1. Definitions and sign convention

I follow one tagged particle and write x(t) for its displacement along a Cartesian axis during the time t; ⟨…⟩ is the equilibrium average. I assume that x and −x have the same distribution, and that ⟨x²⟩ and ⟨x⁴⟩ are finite and continuously differentiable in t. The self-intermediate scattering function is F_s(k,t) = ⟨exp(−ikx)⟩. The odd moments vanish by symmetry, so at fixed t

F_s = 1 − k²⟨x²⟩/2 + k⁴⟨x⁴⟩/24 + o(k⁴).

In ln(1 + ε) = ε − ε²/2 + …, the square of the k² term contributes −k⁴⟨x²⟩²/8. Hence

ln F_s = −κ₂k²/2 + κ₄k⁴/24 + o(k⁴),  (1)

with the cumulants κ₂ = ⟨x²⟩ and κ₄ = ⟨x⁴⟩ − 3⟨x²⟩². I define

D(t) = (1/2) dκ₂/dt,  B(t) = (1/24) d/dt [⟨x⁴⟩ − 3⟨x²⟩²].  (2)

Their limits for t → ∞, when they exist, are the self-diffusion coefficient D and the super-Burnett coefficient B. By l'Hôpital's rule κ₂/t → 2D and κ₄/t → 24B, so that

ln F_s ≃ −Dk²t + Bk⁴t.  (3)

I read (3) coefficient by coefficient: I expand in k first and then keep the term proportional to t. A Fourier mode of the tagged density n(z,t), with z the position on the axis, evolves according to (3) if ∂n/∂t = D ∂²n/∂z² + B ∂⁴n/∂z⁴. This fixes my sign convention for B.

2. The four-velocity integral

I now assume that x(t) is the time integral of a velocity v, a stationary process with the same statistics as −v, a finite fourth moment and continuous correlation functions. Let C(s) = ⟨v(0)v(s)⟩. Then κ₂ is the integral of C(t₂ − t₁) over the square 0 ≤ t₁, t₂ ≤ t. The two orderings of the times contribute equally, and at a fixed gap s the earlier time ranges over a length t − s. Therefore

κ₂ = 2∫₀^t (t − s) C(s) ds,  D(t) = ∫₀^t C(s) ds.  (4)

For integrable C this gives the Green-Kubo relation D = ∫₀^∞ C(s) ds.

For the fourth order I write vᵢ = v(tᵢ) and introduce the four-velocity cumulant

c₄ = ⟨v₁v₂v₃v₄⟩ − ⟨v₁v₂⟩⟨v₃v₄⟩ − ⟨v₁v₃⟩⟨v₂v₄⟩ − ⟨v₁v₄⟩⟨v₂v₃⟩.

When all four times are integrated from 0 to t, the first term gives ⟨x⁴⟩ and each product gives ⟨x²⟩². The integral of c₄ is thus κ₄. Since c₄ is symmetric in its arguments, I can restrict the integral to t₁ ≤ t₂ ≤ t₃ ≤ t₄ and multiply by 4! = 24.

By stationarity c₄ is a function of the three gaps s₁ = t₂ − t₁, s₂ = t₃ − t₂ and s₃ = t₄ − t₃. With S = s₁ + s₂ + s₃,

c₄ = ⟨v₁v₂v₃v₄⟩ − C(s₁)C(s₃) − C(s₁ + s₂)C(s₂ + s₃) − C(S)C(s₂).  (5)

The change of variables to t₁ and the gaps has unit Jacobian, and t₁ ranges over a length t − S. So

κ₄ = 24 ∫∫∫_(S ≤ t) (t − S) c₄ ds₁ ds₂ ds₃,

with all gaps non-negative. On differentiating with respect to t, the moving boundary contributes nothing, because t − S vanishes there. The factor 24 cancels against the one in (2):

B(t) = ∫∫∫_(S ≤ t) c₄ ds₁ ds₂ ds₃.  (6)

If c₄ is absolutely integrable over the three gaps, dominated convergence gives the Green-Kubo relation for the super-Burnett coefficient,

B = ∫₀^∞ ds₁ ∫₀^∞ ds₂ ∫₀^∞ ds₃ c₄(s₁,s₂,s₃).  (7)

For a Gaussian velocity process Isserlis' theorem gives c₄ = 0, and so B = 0. A nonzero B therefore requires non-Gaussian joint statistics of the velocities.

3. Nearest-neighbour hopping

I take a particle on a one-dimensional lattice of spacing a that jumps at a constant total rate Γ, with equal probability to either side. Its path is discontinuous, so I use (2) directly. The probability Pⱼ of the displacement ja obeys

dPⱼ/dt = (Γ/2)(Pⱼ₊₁ + Pⱼ₋₁) − ΓPⱼ.

Multiplying by exp(−ikja) and summing over j gives ∂F_s/∂t = Γ(cos ka − 1)F_s. With F_s(k,0) = 1,

ln F_s = Γt(cos ka − 1) = −Γa²k²t/2 + Γa⁴k⁴t/24 + O(k⁶).

Both cumulants are linear in t, and

D = Γa²/2,  B = Γa⁴/24 = Da²/12.  (8)

4. A three-dimensional fluid with a long-time tail

Here I start from a memory equation,

∂F_s/∂t = −k² ∫₀^t M(k,s) F_s(k,t − s) ds,  (9)

with M = M₀(s) − k²M₂(s) + o(k²), where M₀ and M₂ are bounded on finite intervals. My premise is that at large s these two coefficients are asymptotic to those of the mode-coupling kernel

(k_BT/ρ) ∫ d³p/(2π)³ (1 − μ²) exp[−ηp²s − D(k² − 2kpμ + p²)s].  (10)

Here k_B is Boltzmann's constant, T the temperature, ρ the mass density, η > 0 the kinematic shear viscosity, and μ the cosine of the angle between the wave vector p and the axis; I take D > 0. The kernel is the product of a decaying shear mode of wave vector p and a diffusing tagged-density mode that carries the remaining wave vector.

To order k², the k-dependent factor of the exponential is

1 + 2Dkpμs − Dk²s + 2D²k²p²μ²s².

The term odd in μ integrates to zero. The angular averages of 1 − μ² and μ²(1 − μ²) are 2/3 and 2/15. The weight exp[−(η + D)p²s] integrates over d³p/(2π)³ to [4π(η + D)s]^(−3/2), and its mean p² is 3/[2(η + D)s]. Collecting these factors, I find

M₀ ≃ A s^(−3/2),  M₂ ≃ A [D − 3D²/(5(η + D))] s^(−1/2),  (11)

with A = [2k_BT/(3ρ)] [4π(η + D)]^(−3/2).

Next I put h(t) = κ₂/2 and insert F_s = 1 − k²h + k⁴⟨x⁴⟩/24 into (9). The orders k² and k⁴ give

D(t) = dh/dt = ∫₀^t M₀(s) ds,

(1/24) d⟨x⁴⟩/dt = ∫₀^t [M₂(s) + M₀(s)h(t − s)] ds.

Comparison with (4) shows that M₀ = C, so (11) contains an s^(−3/2) tail of the velocity autocorrelation. That tail is integrable, and D exists. The subtracted term in (2) is the time derivative of 3κ₂²/24 = h²/2, which is h(t)D(t). Thus

B(t) = ∫₀^t (M₂(s) − M₀(s)[h(t) − h(t − s)]) ds.  (12)

By (11) there is a constant Λ with |D(t) − D| ≤ Λ/√t for all t > 0. Integrating this bound from t − s to t shows that h(t) − h(t − s) differs from Ds by at most 2Λ[√t − √(t − s)] ≤ 2Λs/√t. The resulting error in (12) is at most (2Λ/√t) ∫₀^t s|M₀| ds, which stays bounded because the integral grows as √t.

Up to bounded terms, B(t) is then the integral of M₂ − DsM₀. The terms AD s^(−1/2) cancel in this difference, and integrating what remains gives

B(t) ≃ −(6/5) [AD²/(η + D)] t^(1/2).  (13)

Under the premises (9) and (10), B(t) is negative at long times and its magnitude grows as t^(1/2). The limit B does not exist, although D does.

5. The BGK gas

For a dilute gas I take the Bhatnagar-Gross-Krook (BGK) equation for tagged molecules of mass m in a uniform equilibrium background at rest:

∂f/∂t + v ∂f/∂z = ν(nφ − f),  n = ∫ f dv.

Here f(z,v,t) is the tagged distribution, φ(v) is the normalised Maxwellian of variance σ² = k_BT/m, and the collision rate ν is independent of velocity. The equation describes free flights interrupted at Poisson-distributed times, at each of which v is drawn afresh from φ. The moments of φ are ⟨v²⟩ = σ² and ⟨v⁴⟩ = 3σ⁴.

A gap s is free of collisions with probability e^(−νs). Otherwise the velocities at its ends are independent and have zero mean. Hence

C(s) = σ² e^(−νs),  D(t) = D(1 − e^(−νt)),  D = σ²/ν.  (14)

For the four-velocity average I go through the gaps in turn. A collision in the first gap makes v₁ independent of the other three velocities, and the average vanishes. A collision in the last gap does the same for v₄. Both gaps are free with probability e^(−ν(s₁ + s₃)), and then v₁ = v₂ and v₃ = v₄. If the middle gap is free too, the average is 3σ⁴; if it contains a collision, the average is σ⁴. Adding the two cases,

⟨v₁v₂v₃v₄⟩ = σ⁴ e^(−ν(s₁ + s₃)) [1 + 2e^(−νs₂)].

In (5) the product C(s₁)C(s₃) removes the 1 in the bracket, which is the part that does not decay with s₂. Each of the other two products equals σ⁴ e^(−ν(s₁ + s₃)) e^(−2νs₂). This leaves

c₄ = 2σ⁴ e^(−ν(s₁ + s₃)) [e^(−νs₂) − e^(−2νs₂)].  (15)

This function is non-negative and integrable, so (7) applies. The integrals over s₁ and s₃ give 1/ν each, and the bracket integrates to 1/ν − 1/(2ν) = 1/(2ν). With the length ℓ = σ/ν,

B = σ⁴/ν³ = Dℓ².  (16)

For the approach to this limit I use (6), with τ = νt and w = νs₂. In units of 1/ν², the integral of e^(−ν(s₁ + s₃)) over ν(s₁ + s₃) ≤ τ − w is 1 − (1 + τ − w)e^(−(τ − w)). So

B(t)/B = 2∫₀^τ (e^(−w) − e^(−2w)) dw − 2e^(−τ) ∫₀^τ (1 − e^(−w))(1 + τ − w) dw.

The first term equals (1 − e^(−τ))². In the second, 1 + τ − w integrates to τ + τ²/2, and e^(−w)(1 + τ − w) integrates to τ. Therefore

B(t) = B [(1 − e^(−τ))² − τ²e^(−τ)],  (17)

which rises monotonically from zero to B because c₄ ≥ 0.

6. The BGK decay rate at finite wave number

I can obtain B a second way, from the long-time decay of F_s at fixed k. Let q = kℓ. A free flight of reduced duration τ has the survival probability e^(−τ), and its Maxwellian average of exp(−ikx) is exp(−q²τ²/2). I call their product g(τ). Conditioning on the time of the first collision gives the renewal equation

F_s(τ) = g(τ) + ∫₀^τ g(w) F_s(τ − w) dw.

Multiplying by e^((1 − y)τ) turns both the source and the kernel into exp(−yτ − q²τ²/2). I choose y so that this kernel is normalised:

∫₀^∞ exp(−yτ − q²τ²/2) dτ = [√(π/2)/q] exp[y²/(2q²)] erfc[y/(√2 q)] = 1.  (18)

The integral decreases with y, from √(π/2)/q at y = 0 to less than 1 at y = 1. For 0 < q < √(π/2) there is thus one root between 0 and 1. The kernel is then a probability density with finite mean, and the source is decreasing and integrable. By the key renewal theorem e^((1 − y)τ)F_s tends to a positive constant, so F_s decays at long times at the rate

γ = ν(1 − y).  (19)

For small q, I expand exp(−q²τ²/2) = 1 − q²τ²/2 + q⁴τ⁴/8 + O(q⁶τ⁶) and use ∫₀^∞ τⁿ e^(−yτ) dτ = n!/yⁿ⁺¹. After multiplication by y, (18) becomes

y = 1 − q²/y² + 3q⁴/y⁴ + O(q⁶).

The first iteration gives 1/y² = 1 + 2q² + O(q⁴), and the second gives y = 1 − q² + q⁴ + O(q⁶). Since νℓ² = D and νℓ⁴ = σ⁴/ν³,

γ = Dk² − Bk⁴ + O(k⁶),  (20)

with the same B as the cumulant integral gave in (16).

7. Numerical illustration: dilute H₂

I treat H₂ process gas as a BGK gas with molecular mass 2.016 amu at T = 300 K. I assume a mean time between collisions of 1/ν = 100 ns, so the results below are those of this model.

The thermal speed is σ = 1110 m/s and the length is ℓ = 0.111 mm. Equations (14) and (16) give

D = 0.124 m²/s,  B = 1.53 × 10⁻⁹ m⁴/s.

By (14), D(t) reaches the fraction 0.99 of its limit after 461 ns. By (17), B(t) reaches the same fraction later, after 903 ns.

I now prepare the tagged molecules with Maxwellian velocities and a sinusoidal density modulation of wavelength 3 mm. Their displacements are independent of their starting points, so the amplitude of the modulation is proportional to F_s(k,t), with k = 2π/wavelength = 2090 m⁻¹ and q = 0.233. The decay rates are

diffusion term alone, Dk²: 5.43 × 10⁵ s⁻¹,

with the super-Burnett term, Dk² − Bk⁴: 5.13 × 10⁵ s⁻¹,

from the root of (18), γ = ν(1 − y): 5.18 × 10⁵ s⁻¹.

The diffusion term alone lies 4.8 % above the decay rate of the model. With the super-Burnett term the rate comes closer, and lies 0.92 % below it.

The decay rate of the model lies between its two approximations over the whole plotted range, where I show γ/ν = 1 − y from (18) against q together with the diffusion term q² and the corrected form q² − q⁴; in these units the curves do not depend on the gas. At small q, as in the H₂ example marked at q = 0.233, the super-Burnett term removes most of the error. At larger q the truncated series bends over and fails, while the rate of the model keeps rising.

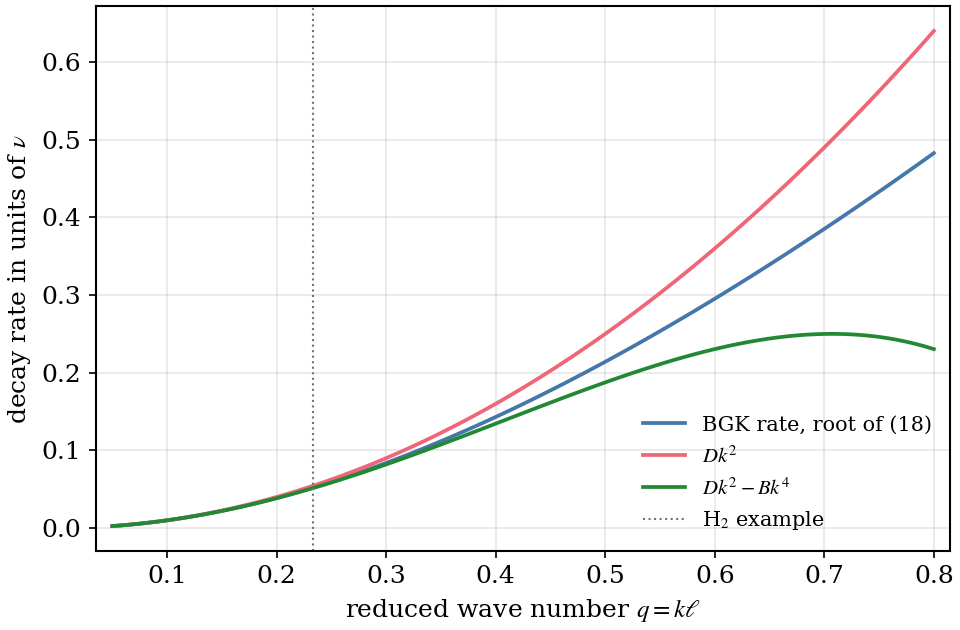

